# Where does a nanosheet transistor release its heat?

Carriers of charge magnitude $q$ drift at constant speed $v$ through a uniform accelerating field of strength $E$ over $0<x<L$, then enter a semi-infinite, field-free drain. With voltage drop $V=EL$ and mobile charge $\lambda$ per unit length (both magnitudes), the current is $I=\lambda v$ and the field power is $P=IV$.

Each carrier has a mean energy $\varepsilon$ above equilibrium, zero at $x=0$, and heats the lattice at the rate $\varepsilon/\tau_e$. Assume a steady state, energy transport by drift alone, and field-independent $v$, $\lambda$ and relaxation time $\tau_e$.

**Predict: which length should be compared with $L$?**

It is the distance travelled in one relaxation time, $s=v\tau_e$. The energy balance in the field region gives

$$\frac{d\varepsilon}{dx}=qE-\frac{\varepsilon}{s},\qquad \varepsilon(x)=qEs\left(1-e^{-x/s}\right).$$

The drain receives $I/q$ carriers per unit time and absorbs their entire excess energy, so its heating power is $Q_d=(I/q)\,\varepsilon(L)$. With $u=L/s$, its share is

$$f=\frac{Q_d}{P}=\frac{s}{L}\left(1-e^{-L/s}\right)=\int_0^1e^{-uy}\,dy.$$

The channel keeps $Q_c=P(1-f)$.

For a silicon nanosheet with a 12 nm gate, assume that the field region spans the gate. Take the assumed model values $v=$ 10⁵ m/s, $\tau_e=$ 0.3 ps, $V=$ 0.6 V and $I=$ 30 µA. Then $s=$ 30 nm and $f=$ 0.824. Each change below alters one of $L$, $\tau_e$, $V$ and $v$, holding the other three and $\lambda$ fixed.

## Change the length or the relaxation time

**Predict: does halving $L$ double $f$? What does halving $\tau_e$ do?**

A shorter crossing leaves less time to shed energy, so $f$ rises. Faster relaxation releases energy earlier, so $f$ falls. The size follows from

$$-\frac{d\ln f}{d\ln u}=1-\frac{u}{e^u-1}.$$

Since $e^u-1>u$, this sensitivity lies between 0 and 1: neither change moves $f$ by a full factor of two. At the starting point it is 0.187. Halving $L$ raises $f$ by 10% of its value, and halving $\tau_e$ lowers it by 16%.

## Change the voltage

**Predict: does doubling $V$ shift the heat toward the drain?**

The energy $\varepsilon(x)$ doubles at every point, and so does $P$. Both heating powers double, leaving $f$ unchanged.

## Change the speed

**Predict: doubling $v$ doubles $P$. Does the channel heat double?**

The channel holds the same number of carriers, each losing $\varepsilon/\tau_e$. Faster carriers retain more energy, but $\varepsilon(x)$ cannot exceed the work done on them, $qEx$. Expect a rise toward a ceiling. Using $Pu=\lambda VL/\tau_e$,

$$Q_c=\frac{\lambda VL}{\tau_e}\,\frac{1-f}{u}=\frac{\lambda VL}{\tau_e}\int_0^1(1-y)\,e^{-uy}\,dy.$$

As $v$ grows, $u$ falls and the integral rises toward $1/2$. The ceiling is $\lambda VL/(2\tau_e)=$ 3.60 µW. Doubling $v$ therefore adds just 6.5% to the model's channel heat, while the drain takes 98.8% of the added power.

The plot below shows $P$, $Q_d$ and $Q_c$ against $v$ on logarithmic axes, with $L=$ 12 nm, $\tau_e=$ 0.3 ps, $V=$ 0.6 V and $\lambda$ held fixed. Well below $v=L/\tau_e=$ 4.0 × 10⁴ m/s, where $s=L$, the channel keeps most of the power; well above it, $Q_c$ levels off and $Q_d$ approaches $P$. At the starting point, $Q_c$ has already reached 88% of its ceiling.

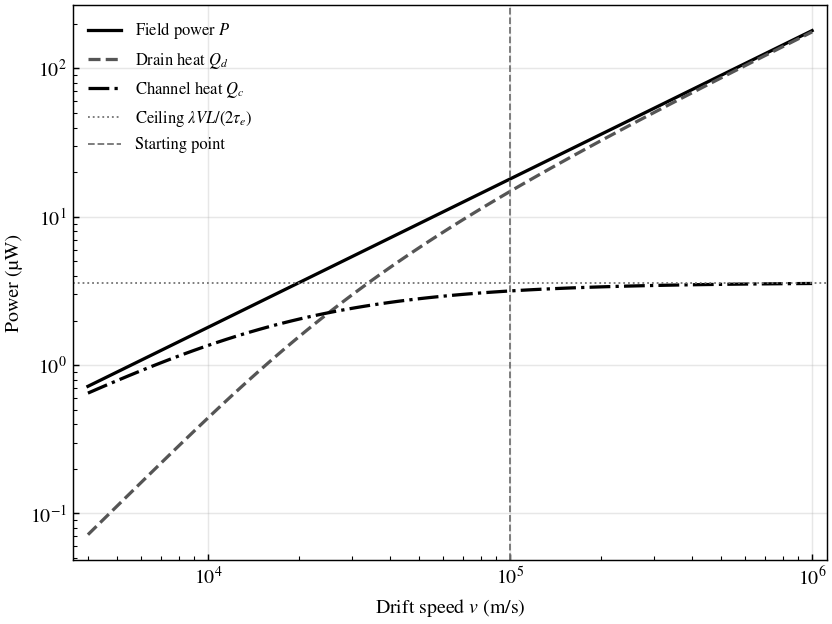

## Check your predictions

| Change | $u$ | $f$ | $Q_d$ (µW) | $Q_c$ (µW) |
|---|---|---|---|---|
| None | 0.40 | 0.824 | 14.8 | 3.16 |
| $L$ halved | 0.20 | 0.906 | 16.3 | 1.69 |
| $\tau_e$ halved | 0.80 | 0.688 | 12.4 | 5.61 |
| $V$ doubled | 0.40 | 0.824 | 29.7 | 6.33 |
| $v$ doubled | 0.20 | 0.906 | 32.6 | 3.37 |